\section*{Premises and notation}

I want the derivative coupling between two target states of an equation-of-motion coupled-cluster (EOM-CC) calculation, written with the left and right eigenvectors that the method supplies. A prime denotes the total derivative with respect to one real nuclear coordinate $x$, and all quantities are real.

The reference determinant is $|\Phi_0\rangle$. The cluster operator is $T=\sum_k t_k\tau_k$, where the excitation operators $\tau_k$ commute with one another. The target states are expanded in a finite set of orthonormal determinants $|\mu\rangle$. For ionisation (EOM-IP) these are one-hole determinants $i|\Phi_0\rangle$ and, when included, two-hole-one-particle determinants $a^\dagger j i|\Phi_0\rangle$. The working matrix is
\begin{equation}
M_{\mu\nu}=\langle\mu|\bar H|\nu\rangle ,\qquad \bar H=e^{-T}He^{T}.
\end{equation}
Since $\bar H^\dagger=e^{T^\dagger}He^{-T^\dagger}$, nothing forces $M$ to be symmetric. I therefore need two sets of eigenvectors, rows $L_I$ and columns $R_J$:
\begin{equation}
MR_J=E_JR_J,\qquad L_IM=E_IL_I,\qquad L_IR_J=\delta_{IJ}.
\end{equation}

My premises are these.

(a) Near the geometry considered, $M$ is continuously differentiable in $x$, and its eigenvalues are real and distinct. The eigenvectors then form complete sets and can be chosen differentiable.

(b) The parameters $\theta_k$ that define the reference, namely the amplitudes $t_k$ and the non-redundant orbital rotations, solve equally many differentiable equations $\Omega_k(x,\theta)=0$. The Jacobian $K_{kl}=\partial\Omega_k/\partial\theta_l$ is invertible.

The quantity I derive is the coupling of the expansion coefficients,
\begin{equation}
d_{IJ}=L_IR_J' .
\end{equation}

\section*{Where this coupling sits in the full state derivative}

Before working on $d_{IJ}$ I record what it leaves out. The right and left states are
\begin{equation}
|\Psi_J\rangle=\sum_\nu e^{T}|\nu\rangle R_{\nu J},\qquad
\langle\tilde\Psi_I|=\sum_\mu L_{I\mu}\langle\mu|e^{-T}.
\end{equation}
In $|\Psi_J\rangle'$ three things move: the coefficients $R_{\nu J}$, the amplitudes in $T$, and the orbitals from which the determinants are built. I take them in turn.

The coefficients give $L_IR_J'=d_{IJ}$, because $\langle\mu|e^{-T}e^{T}|\nu\rangle=\delta_{\mu\nu}$.

For the amplitudes, let $\dot T=\sum_kt_k'\tau_k$. The $\tau_k$ commute, so differentiating the exponential gives $\dot Te^{T}$, and $e^{-T}\dot Te^{T}=\dot T$.

For the orbitals, let $\sigma_{qp}=\langle\varphi_q|\varphi_p'\rangle$. Each creation operator changes as $(p^\dagger)'=\sum_q\sigma_{qp}q^\dagger$ plus a part outside the orbital space. That outside part is orthogonal to every determinant in $\langle\tilde\Psi_I|$. By the product rule, the remaining change of any determinant is the action of $S=\sum_{qp}\sigma_{qp}q^\dagger p$.

Adding the three pieces,
\begin{equation}
\langle\tilde\Psi_I|\Psi_J'\rangle=d_{IJ}+\langle L_I|\dot T+e^{-T}Se^{T}|R_J\rangle ,
\end{equation}
where $\langle L_I|=\sum_\mu L_{I\mu}\langle\mu|$ and $|R_J\rangle=\sum_\nu|\nu\rangle R_{\nu J}$. So $d_{IJ}$ is the coefficient part of the state coupling. I keep the two names apart from here on.

\section*{The coupling as a matrix element over a gap}

I differentiate the right eigenvalue equation:
\begin{equation}
M'R_J+MR_J'=E_J'R_J+E_JR_J'.
\end{equation}
Multiplying from the left by $L_I$ and using $L_IM=E_IL_I$ together with biorthonormality gives
\begin{equation}
L_IM'R_J+E_Id_{IJ}=E_J'\delta_{IJ}+E_Jd_{IJ}.
\end{equation}
For $I=J$ the two terms in $d_{JJ}$ cancel, which leaves the energy gradient $E_J'=L_JM'R_J$. For $I\neq J$ the term in $E_J'$ is absent. With the numerator $G_{IJ}=L_IM'R_J$,
\begin{equation}
\boxed{\,d_{IJ}=\frac{G_{IJ}}{E_J-E_I},\qquad I\neq J.\,}
\end{equation}

The sign is fixed by the definition: the derivative acts on the right vector, and the energy of that vector comes first in the denominator.

A common energy shift does no harm. Replacing $M$ by $M+c(x)\mathbf 1$ adds $c'L_IR_J=c'\delta_{IJ}$ to $G_{IJ}$ and leaves $E_J-E_I$ alone. I may therefore measure all target energies from the reference energy, even though that energy depends on $x$.

\section*{Amplitude and orbital response from a Lagrangian}

The prime on $M$ is a total derivative. By the chain rule,
\begin{equation}
M'=\frac{\partial M}{\partial x}+\sum_k\frac{\partial M}{\partial\theta_k}\theta_k',
\qquad
\sum_lK_{kl}\theta_l'=-\frac{\partial\Omega_k}{\partial x}.
\end{equation}
The second relation is the derivative of $\Omega_k(x,\theta(x))=0$. Used directly, it asks for one linear solve per nuclear coordinate. I avoid this by holding $L_I$ and $R_J$ fixed at their values at the geometry of interest and defining
\begin{equation}
\mathcal L_{IJ}(x,\theta,z)=L_IM(x,\theta)R_J+\sum_kz_k\Omega_k(x,\theta).
\end{equation}
Stationarity in $z$ returns the reference equations. Stationarity in $\theta$ determines the multipliers:
\begin{equation}
\sum_kz_kK_{kl}=-L_I\frac{\partial M}{\partial\theta_l}R_J .
\end{equation}
Along the solution $\theta(x)$ the constraint term is zero at every $x$, so the total derivative of $\mathcal L_{IJ}$ is $L_IM'R_J=G_{IJ}$. At the stationary point the derivatives through $\theta$ and $z$ drop out, so the total derivative is also the explicit one. Hence
\begin{equation}
G_{IJ}=L_I\frac{\partial M}{\partial x}R_J+\sum_kz_k\frac{\partial\Omega_k}{\partial x}.
\end{equation}
The equation for $z$ contains no derivative with respect to $x$. One solve per ordered pair $(I,J)$ therefore serves all nuclear coordinates. The pair is ordered because exchanging $I$ and $J$ changes the right-hand side.

No derivative of $L_I$ or $R_J$ enters $G_{IJ}$: the vectors were frozen because $G_{IJ}$ is defined with the derivative on $M$ alone.

\section*{Why antisymmetry is lost}

Differentiating $L_IR_J=\delta_{IJ}$ gives
\begin{equation}
L_I'R_J=-L_IR_J'=-d_{IJ}.
\end{equation}
This relates a derivative of the left vector $L_I$ to a derivative of the right vector $R_J$. It does not mention $d_{JI}=L_JR_I'$. For that I use the gap formula twice:
\begin{equation}
d_{IJ}+d_{JI}=\frac{G_{IJ}-G_{JI}}{E_J-E_I}.
\end{equation}
Antisymmetry thus holds if and only if $G_{IJ}=G_{JI}$. If $M$ is symmetric throughout a neighbourhood, I can choose $L_I=R_I^{\mathsf T}$. Then $M'$ is symmetric as well, $G_{IJ}=G_{JI}$, and the familiar $d_{IJ}=-d_{JI}$ follows. For a nonsymmetric $M$ this argument is unavailable, and the numerical case below is a counterexample.

\section*{Renormalisation and the invariant product}

Biorthonormality leaves one free factor per state. For nonzero differentiable $N_J(x)$ I may set
\begin{equation}
\hat R_J=N_JR_J,\qquad \hat L_J=N_J^{-1}L_J .
\end{equation}
The coupling becomes
\begin{equation}
\hat d_{IJ}=\frac{1}{N_I}L_I\left(N_J'R_J+N_JR_J'\right)
=\frac{N_J}{N_I}d_{IJ}+\frac{N_J'}{N_J}\delta_{IJ}.
\end{equation}
For $I\neq J$ the last term vanishes, even when the factors vary with geometry. The opposite coupling acquires the inverse ratio, $\hat d_{JI}=(N_I/N_J)d_{JI}$, and so
\begin{equation}
\hat d_{IJ}\hat d_{JI}=d_{IJ}d_{JI}.
\end{equation}
I can also write the product without any normalisation. The projectors $P_J=R_JL_J$ are unchanged by the rescaling, and the cyclic property of the trace gives $\mathrm{Tr}(P_IM'P_JM')=G_{IJ}G_{JI}$. The two gap denominators have opposite signs, so
\begin{equation}
d_{IJ}d_{JI}=-\frac{\mathrm{Tr}\left(P_IM'P_JM'\right)}{(E_J-E_I)^2}.
\end{equation}

When the product is negative, a real rescaling with $|N_J/N_I|=\sqrt{-d_{JI}/d_{IJ}}$ makes the pair antisymmetric for this one coordinate. For several coordinates, one rescaling achieves this for all of them if the ratio $-d_{JI}/d_{IJ}$ is the same for each.

\section*{Numerical illustration: a model of EOM-IP from nitrite to NO$_2$}

I now take a model of NO$_2$ reached by removing one electron from the nitrite anion. Its parameters are assumed, so the numbers belong to the model and not to the molecule. The reference $|\Phi_0\rangle$ is a closed-shell determinant of the anion. The target space has two one-hole determinants, $h_1=1|\Phi_0\rangle$ and $h_2=2|\Phi_0\rangle$, where 1 and 2 are occupied orbitals of the same spin. The coordinate $q$ is the displacement of one N--O length from the model's origin. The geometry has unequal N--O lengths, so the two configurations may mix.

The cluster operator keeps one pair excitation, $T=t\tau$, which moves both electrons of spatial orbital 2 into an empty orbital. Let $v=\langle\Phi_0|H|\tau\Phi_0\rangle$, and let $D$ be the energy of $\tau|\Phi_0\rangle$ above $|\Phi_0\rangle$. Since $\tau^2=0$, projecting $e^{-T}He^{T}|\Phi_0\rangle$ on $\tau|\Phi_0\rangle$ gives
\begin{equation}
\Omega(q,t)=v+Dt-vt^2=0 .
\end{equation}
For the ionised states, $\tau h_2=0$ because an electron of the pair is missing, while $\tau h_1\neq0$. Hence $e^{T}h_1=h_1+t\tau h_1$ and $e^{T}h_2=h_2$. The bras satisfy $\langle h_i|e^{-T}=\langle h_i|$, because $T$ leads out of the one-hole space.

I measure energies from the reference energy $\langle\Phi_0|H|\Phi_0\rangle+vt$. The element $\langle h_1|H|\tau h_1\rangle$ equals $v$, since the hole in orbital 1 is a spectator. With $p=\langle h_2|H|\tau h_1\rangle$, the matrix is
\begin{equation}
M=\begin{pmatrix} b_1 & \lambda\\ \lambda+pt & b_2-vt\end{pmatrix}.
\end{equation}
The bare Hamiltonian contributes the same $\lambda$ twice, and the cluster amplitude breaks the symmetry.

For the model I assume $b_1=sq$, $b_2=\Delta-sq$ and $v=v_0+v_1q$, with constant $\lambda$, $p$ and $D$. The assumed values are $s=1.5$ eV/\AA, $\Delta=0.6$ eV, $\lambda=0.15$ eV, $p=0.8$ eV, $v_0=0.8$ eV, $v_1=2$ eV/\AA\ and $D=10$ eV. These functions are taken to contain the orbital changes already, so $t$ is the one response parameter. I evaluate at $q=0.1$ \AA.

\textbf{Amplitude and eigenvectors.} The root of $\Omega$ that vanishes with $v$ is
\begin{equation}
t=\frac{D-\sqrt{D^2+4v^2}}{2v}=-0.0990.
\end{equation}
The eigenvalues are $E_1=0.125$ eV and $E_2=0.574$ eV, with a gap of $0.449$ eV. I first normalise each right vector to have first component one. The first row of the eigenvalue equation then gives
\begin{equation}
R_J=\begin{pmatrix}1\\ r_J\end{pmatrix},\qquad r_J=\frac{E_J-b_1}{\lambda},
\end{equation}
with $r_1=-0.167$ and $r_2=2.83$. Biorthonormality fixes the left vectors:
\begin{equation}
L_1=\frac{(-r_2,\;1)}{r_1-r_2},\qquad L_2=\frac{(-r_1,\;1)}{r_2-r_1}.
\end{equation}

\textbf{Numerators.} The derivatives needed are
\begin{equation}
\frac{\partial M}{\partial q}=\begin{pmatrix}s&0\\0&-s-v_1t\end{pmatrix},\qquad
\frac{\partial M}{\partial t}=\begin{pmatrix}0&0\\p&-v\end{pmatrix},
\end{equation}
\begin{equation}
\frac{\partial\Omega}{\partial q}=v_1(1-t^2),\qquad K=D-2vt,\qquad
z_{IJ}=-\frac{1}{K}L_I\frac{\partial M}{\partial t}R_J .
\end{equation}
The results for the two ordered pairs are as follows.

\begin{center}
\begin{tabular}{lcc}
 & $(I,J)=(1,2)$ & $(I,J)=(2,1)$\\ \hline
explicit part of $G_{IJ}$ (eV/\AA) & $2.65$ & $0.156$\\
response part $z_{IJ}\,\partial\Omega/\partial q$ (eV/\AA) & $-0.131$ & $-0.0627$\\
$G_{IJ}$ (eV/\AA) & $2.51$ & $0.0935$\\
$d_{IJ}$, first component one (\AA$^{-1}$) & $5.60$ & $-0.208$\\
$\hat d_{IJ}$, right vectors of unit length (\AA$^{-1}$) & $1.89$ & $-0.616$
\end{tabular}
\end{center}

The last row uses $N_J=(1+r_J^2)^{-1/2}$, so that $N_2/N_1=0.338$. In neither normalisation is $d_{12}=-d_{21}$. Leaving out the amplitude response would change $d_{21}$ from $-0.208$ to $-0.348$ \AA$^{-1}$.

\textbf{Check by direct differentiation.} With first components fixed at one, $R_J'=(0,r_J')^{\mathsf T}$, and the definition $d_{IJ}=L_IR_J'$ reduces to
\begin{equation}
d_{12}=\frac{r_2'}{r_1-r_2},\qquad d_{21}=\frac{r_1'}{r_2-r_1}.
\end{equation}
Differentiating $r_J(q)$ with $t(q)$ inserted gives $5.60$ and $-0.208$ \AA$^{-1}$, in agreement with the Lagrangian route.

\textbf{Invariant.} Both normalisations give
\begin{equation}
d_{12}d_{21}=\hat d_{12}\hat d_{21}=-1.17\ \text{\AA}^{-2}.
\end{equation}
The product is negative, so the rescaling that makes the pair antisymmetric exists for this coordinate. It gives both couplings the magnitude $\sqrt{-d_{12}d_{21}}=1.08$ \AA$^{-1}$.

The rescaling that makes the pair antisymmetric is shown in the figure as a function of $q$, by plotting $\sqrt{-d_{12}d_{21}}$ with $\hat d_{12}$ and $-\hat d_{21}$ for right vectors of unit length; held fixed are $s=1.5$ eV/\AA, $\Delta=0.6$ eV, $\lambda=0.15$ eV, $p=0.8$ eV, $v_0=0.8$ eV, $v_1=2$ eV/\AA\ and $D=10$ eV. With unit-length vectors $\hat d_{12}$ is the larger in magnitude at small $q$ and $\hat d_{21}$ at large $q$, so the two are antisymmetric only where their curves cross. The rescaled magnitude lies between them, and all three curves rise to a peak inside the plotted range.

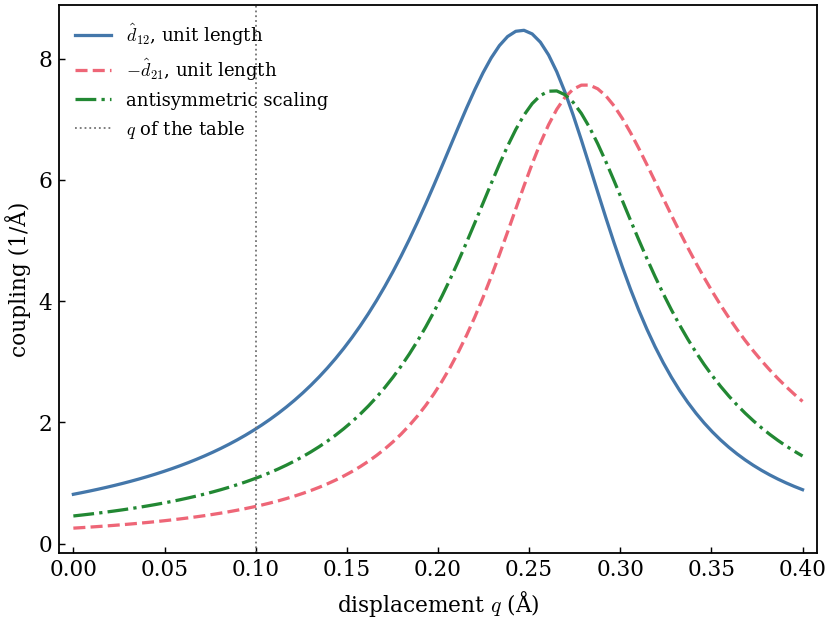

